Facing boards and fins: the view factor by crossed strings

Premises and notation

Two directly opposed parallel strips, each of width w, face each other at a distance s. They stand for two circuit boards or two heat-sink fins. The geometry is infinitely long and uniform along the z axis, so a cross-section describes it, and each power Q′ is a power per unit length. The surfaces are opaque, and they emit and reflect diffusely: the radiance I leaving a point is the same in all directions. Radiation travels along straight rays, and the air neither absorbs, emits nor scatters it. All heat flows below are the radiative ones.

The radiosity J is the power leaving unit area, emitted plus reflected. The view factor Fᵢⱼ is the fraction of the power leaving surface i that reaches surface j without a reflection on the way, when J is uniform over i. The width of surface i in the cross-section is Lᵢ.

The surroundings are black at temperature T₀, so an opening acts as a black surface at T₀; it carries the index 0. By the Stefan–Boltzmann law a black surface at T emits E = σT⁴ per unit area. We write E₀ = σT₀⁴ and ΔE = E − E₀, and abbreviate

a = s/w,  R(x) = √(x² + s²),  d = R(w).

The length d is the diagonal of the gap.

Problem 1. Where the third dimension goes

A surface element radiates into a hemisphere, but the cross-section contains a flat fan of directions. Find the fraction of the element's power whose directions, projected onto the cross-section, lie between the angles θ₁ and θ₂ from the normal.

Solution.

At the choice of angles. Let ψ be the angle by which a ray tilts out of the cross-section, and θ the angle between its projection and the normal. Both run from −π/2 to π/2. With ψ as latitude and θ as longitude, the solid angle is cos ψ dψ dθ. The cosine between the ray and the normal is cos ψ cos θ. The power per unit area in this solid angle is therefore

I cos²ψ cos θ dψ dθ.

At the integral over ψ. Since the geometry does not change along z, rays with the same θ end on the same surface, whatever their tilt. We may thus integrate over ψ first, and the integral of cos²ψ is π/2. This leaves (π/2) I cos θ dθ. Integrating over θ as well gives J = πI. The fraction sought is

dF = ½ cos θ dθ,  or  ½ (sin θ₂ − sin θ₁) for a finite fan.  (1)

At the factor ½. The sine changes by 2 across the whole fan, so the fractions add up to 1. The rays that run obliquely along the strips are all counted in (1).

Problem 2. From one point to the whole strip

Strip 1 occupies 0 ≤ x ≤ w at y = 0, and strip 2 the same interval at y = s. Find the fraction f(x) that the point x of strip 1 sends to strip 2, and then the view factor F of the whole strip.

Solution.

At the signs. Count θ positive toward increasing x. The edges of strip 2 are seen at sin θ₁ = −x/R(x) and sin θ₂ = (w − x)/R(w − x). Equation (1) gives

f(x) = ½ [x/R(x) + (w − x)/R(w − x)].  (2)

At the average. With uniform radiosity, equal elements dx send out equal powers, so F is the plain mean of f over the width. The substitution x → w − x shows that the two terms of (2) have the same integral. Since x/R(x) is the derivative of R(x),

wF = ∫₀ʷ [x/R(x)] dx = R(w) − R(0) = d − s.

Division by w gives

F = √(1 + (s/w)²) − s/w.  (3)

At the appearance of lengths. The sine in (1) is the rate at which the distance to an edge changes as the point moves along the strip. Its integral is a difference of distances between edges. These distances are the strings of the next problem.

At the word uniform. Equation (2) gives f = w/√(4w² + 4s²) at an edge and the larger value w/√(w² + 4s²) at the centre. With a varying radiosity the fraction reaching strip 2 is ∫Jf dx / ∫J dx, which depends on where the strip is bright. Uniform radiosity is thus a premise of using (3) for the whole power.

Problem 3. Why the strings cross

Two flat strips form the opposite sides AB and CD of a convex quadrilateral ABCD with nothing inside it. Express their view factor through the distances between the corners.

Solution.

At reciprocity. Take elements dl₁ and dl₂ on two surfaces, a distance r apart in the cross-section. Let the line joining them make the angles β₁ and β₂ with their normals. Seen from the first element, the second subtends dθ = cos β₂ dl₂/r. Inserting this in (1) and integrating over all pairs of elements that see each other gives

L₁F₁₂ = ∬ [cos β₁ cos β₂/(2r)] dl₁ dl₂.

The right side is unchanged when the labels are exchanged. Hence

L₁F₁₂ = L₂F₂₁.  (4)

At the sum rule. In a closed cross-section each ray ends on some side, so the view factors from one side add up to 1. A flat side sends nothing to itself.

At the triangle. Write Sᵢⱼ = LᵢFᵢⱼ, which is symmetric by (4). For three flat sides the sum rules read

S₁₂ + S₁₃ = L₁,  S₁₂ + S₂₃ = L₂,  S₁₃ + S₂₃ = L₃.

Adding the first two and subtracting the third gives

S₁₂ = (L₁ + L₂ − L₃)/2.  (5)

At the diagonals. A ray from AB either ends on AD or crosses the diagonal BD. The share of AD is therefore the same as in the triangle ABD, and (5) gives S = (AB + AD − BD)/2 for this pair. In the same way the triangle ABC gives S = (AB + BC − AC)/2 for the pair AB and BC. The rest of the power reaches CD. Subtracting both terms from the width AB leaves

AB · F₁₂ = [(AC + BD) − (AD + BC)]/2.  (6)

This is the crossed-strings rule: the sum of the crossed strings minus the sum of the uncrossed strings, divided by twice the width of the emitting strip, is the view factor.

At the rectangle. For the opposed strips both crossed strings have the length d and both uncrossed strings the length s. Then F = (2d − 2s)/(2w), which is (3) again.

Problem 4. What leaves between two boards

Both sides of the gap are open. Find the fraction that escapes and its limits for narrow and wide gaps. Then find the heat lost by the inner faces of two black, isothermal boards.

Solution.

At the two openings. The openings are the uncrossed strings. Applying (5) to the triangle with sides w, s and d gives the view factor from a strip to one opening:

(w + s − d)/(2w) = (1 − F)/2.  (7)

Together the two openings take the fraction 1 − F, as the sum rule requires.

At the limits. The inequalities 1 < √(1 + a²) < 1 + a²/2, inserted in (3), give

a − a²/2 < 1 − F < a.  (8)

For a narrow gap the escaping fraction thus approaches s/w. For a wide gap write (3) as F = 1/[√(1 + a²) + a], which approaches w/(2s). Half of the radiation escapes when √(1 + a²) = a + ½, that is, at s/w = 3/4.

At the step from fraction to heat. Let the boards have the emissive powers E₁ and E₂. Board 1 emits wE₁. By (4) it receives wFE₂ from board 2 and w(1 − F)E₀ through the openings, and being black it absorbs both. Its net loss is

Q′₁ = wF (E₁ − E₂) + w(1 − F)(E₁ − E₀).

At equal temperatures the first term vanishes, however large F is. The two inner faces then lose together

Q′ = 2w(1 − F) ΔE = 2(w + s − d) ΔE.  (9)

At the ceiling. Since d > w, the width 2(w + s − d) is less than 2s. It tends to 2s as w grows at fixed s, because d − w = s²/(d + w) tends to zero. Very wide boards at one temperature therefore lose what two black strips the size of the openings would lose.

Problem 5. One side is closed

Two fins of depth w stand on a base that closes one side of the gap. The other side is the mouth. Fins and base are black and share one temperature T. Find the net heat leaving the channel, and the depths from which it comes.

Solution.

At the word escapes. The base obstructs no ray between the fins, so F is still given by (3). Of the remainder 1 − F, however, one half now lands on the base. The fraction of a fin's radiation that escapes is (1 − F)/2.

At the base. Base and mouth are themselves opposed parallel strips, of width s at distance w. Equation (3) with the two lengths exchanged gives their view factor

F* = (d − w)/s.  (10)

At the sum. Exchanges between black walls at one temperature cancel, so the net loss is the exchange with the mouth. The two fins contribute the width w(1 − F) = w + s − d, and the base contributes sF* = d − w. The diagonal and the depth both drop out:

Q′ = [w(1 − F) + sF*] ΔE = s ΔE.  (11)

Reciprocity gives the reason. The sum of LᵢFᵢ₀ over the walls equals s times the sum of the view factors from the mouth to the walls, and that sum is 1. The black isothermal channel radiates as a black lid across its mouth would.

At the depth. Measure x from the mouth inward. A point of a fin sees the mouth between θ = −π/2 and the angle whose sine is −x/R(x). By (1) it sends there the fraction

g(x) = ½ [1 − x/R(x)].

This is ½ at the rim and falls steadily with depth. The part of one fin between the rim and the depth x loses G(x) ΔE, where G is the integral of g:

G(x) = [x + s − R(x)]/2.  (12)

At x = w this equals w(1 − F)/2, in agreement with (7).

Problem 6. The walls reflect

The walls remain at one temperature but are now grey, with an emissivity ε between 0 and 1 that is independent of wavelength and direction. Divide them into zones and take the radiosity as uniform within each zone. Find the net loss, first for a single zone and then for fins divided into N strips each.

Solution.

At the zone balance. By Kirchhoff's law a grey wall absorbs the fraction ε, so it reflects ρ = 1 − ε. By (4), the power arriving on unit area of zone i is Hᵢ = Fᵢ₀E₀ + Σⱼ FᵢⱼJⱼ, with j running over the wall zones. The radiosity is Jᵢ = εE + ρHᵢ, so E − Jᵢ = ρ(E − Hᵢ).

Define the deficit uᵢ = (E − Jᵢ)/ΔE, which measures how much dimmer the zone is than a black wall. The sum rule gives (E − Hᵢ)/ΔE = Fᵢ₀ + Σⱼ Fᵢⱼuⱼ, and therefore

uᵢ = ρ (Fᵢ₀ + Σⱼ Fᵢⱼuⱼ).  (13)

The net power through the openings is the sum of LᵢFᵢ₀(Jᵢ − E₀), or

Q′ = ΔE Σᵢ LᵢFᵢ₀ (1 − uᵢ).  (14)

At the sign of the deficit. Iterating (13) from zero produces a series of non-negative terms, which converges because ρ < 1 and the view factors in each sum total at most 1. So uᵢ ≥ 0, and grey walls lose no more than black ones. For the channel we define the apparent emissivity of the mouth, εₐ = Q′/(s ΔE), which cannot exceed 1.

At the single zone. Treat all walls as one zone of total width P that sends the fraction φ to the openings and 1 − φ to itself. Equation (13) gives u = ρφ/(ε + ρφ), and (14) gives

Q′ = εP ΔE · φ/(ε + ρφ).

For the two boards P = 2w and φ = 1 − F. The last factor is the fraction of the emitted power that finally escapes. It is the sum of the geometric series φ + φρ(1 − φ) + φρ²(1 − φ)² + …, in which each term adds one reflection. The fraction 1 − F is the first term: it counts the escape on the first flight.

For the channel P = 2w + s, and (11) gives φ = s/P. The single-zone result is

εₐ = ε/(ε + ρs/P).  (15)

At the finer division. Cut each fin into N strips of width h = w/N, numbered from the mouth, and keep the base as one zone. Strips i and j on opposite fins, with n = i − j, have two uncrossed strings of length R(nh). Their crossed strings have the lengths R((n + 1)h) and R((n − 1)h). By (6) their view factor is

Kᵢⱼ = [R((n + 1)h) + R((n − 1)h) − 2R(nh)]/(2h).

By (12), strip i sends to the mouth the fraction mᵢ = [G(ih) − G((i − 1)h)]/h. By symmetry it sends to the base bᵢ = mₖ, with k = N + 1 − i. By (4), the base sends (2h/s)bᵢ to the two strips numbered i together. Both fins have the same deficits uᵢ. With v for the deficit of the base, (13) and (14) become

uᵢ = ρ (mᵢ + Σⱼ Kᵢⱼuⱼ + bᵢv),
v = ρ [F* + (2h/s) Σⱼ bⱼuⱼ],
εₐ = 1 − (2h/s) Σᵢ mᵢuᵢ − F*v.  (16)

The first two lines are N + 1 linear equations for the deficits, and the third gives the loss.

At the energy balance. Each zone loses Jᵢ − Hᵢ = (ε/ρ)uᵢ ΔE per unit area. Summing over the walls gives a second expression for the same loss:

εₐ = (ε/ρ) [(2h/s) Σᵢ uᵢ + v].  (17)

Problem 7. Black fins, 40 mm deep and 5 mm apart

Long fins have the depth w = 40 mm and the gap s = 5 mm. Fins and base are black and at 350 K, and the surroundings are at 300 K. Find where the radiation of a fin goes, and the net loss of one channel.

Solution.

At the strings. The ratio is a = 0.125. The crossed strings measure d = 40.311 mm and the uncrossed strings 5 mm. Equation (3) gives

F = 0.8828,  1 − F = 0.11722.

The second value lies between the bounds 0.11719 and 0.125 of (8). Of the radiation leaving a fin, 88.3 % reaches the facing fin, 5.86 % reaches the base and 5.86 % passes through the mouth. From (10), the base sends the fraction F* = 0.0623 through the mouth.

At the heat. In (11) the two fins contribute the width 4.69 mm and the base 0.31 mm, which add up to the gap. With ΔE = 392 W/m², one channel loses

Q′ = s ΔE = 1.96 W/m.

At the areas. The walls have the total width P = 85 mm. With a free view of the surroundings they would lose 33.3 W/m, which is 17 times as much. Two boards of the same dimensions, open on both sides, lose 3.67 W/m by (9). Counting both sides of the fin channel as open would thus overstate its loss by the factor 1.88.

At the rim. By (12), the outermost 5 mm of a fin supplies the share G(s)/G(w) = 62.5 % of that fin's net loss. Doubling the depth raises F to 0.939 and leaves the loss (11) of the channel unchanged.

Problem 8. The same fins with grey walls

Keep the dimensions and temperatures of Problem 7. Give the model walls an assumed emissivity of either ε = 0.1 or ε = 0.8. Find the apparent emissivity and the loss of one channel.

Solution.

At the zoning. Equation (15) gives the single-zone values, and the solution of (16) gives those for divided fins.

Single zone: εₐ = 0.654 for ε = 0.1, and εₐ = 0.986 for ε = 0.8.
N = 16: εₐ = 0.520 for ε = 0.1, and εₐ = 0.953 for ε = 0.8.
N = 32: εₐ = 0.518 for ε = 0.1, and εₐ = 0.952 for ε = 0.8.

The energy balance (17) reproduces the values of the last line. Going from N = 16 to N = 32 lowers εₐ by 0.48 % of its value for the lower emissivity and by 0.095 % for the higher one.

At the uniform radiosity. For ε = 0.1 and N = 32, the deficit is 0.660 in the strip at the rim and 0.168 in the deepest strip. Isothermal walls therefore need not have a uniform radiosity. The rim strip, which has the best view of the mouth, is the dimmer of the two. The single zone ignores this difference, and its εₐ exceeds the value for N = 32 by 26 %.

At the result. With N = 32, the model channel loses Q′ = εₐ s ΔE = 1.01 W/m for ε = 0.1 and 1.86 W/m for ε = 0.8. These losses are 5.18 and 1.19 times those of a flat strip of width s with the same emissivity and temperature. Raising the emissivity of the walls by the factor 8 raises the loss by the smaller factor 1.84. Both losses stay below the 1.96 W/m that the 5 mm mouth passes when the walls are black.

A steep rise at small ε, followed by a slow approach to the black value 1, marks the apparent emissivity of the channel. The plot shows εₐ against the emissivity of the walls for w = 40 mm and s = 5 mm, from (16) with N = 32 and from the single-zone result (15). The single zone overstates the loss, most visibly for walls that reflect well, and both curves lie above the line εₐ = ε of a flat strip.

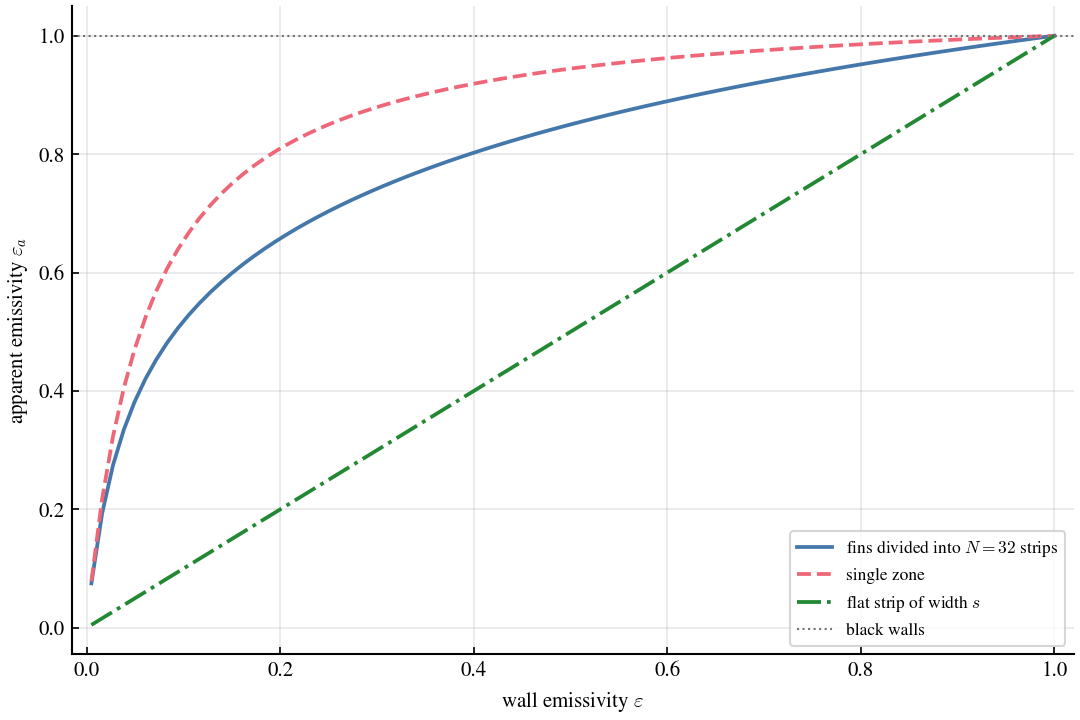

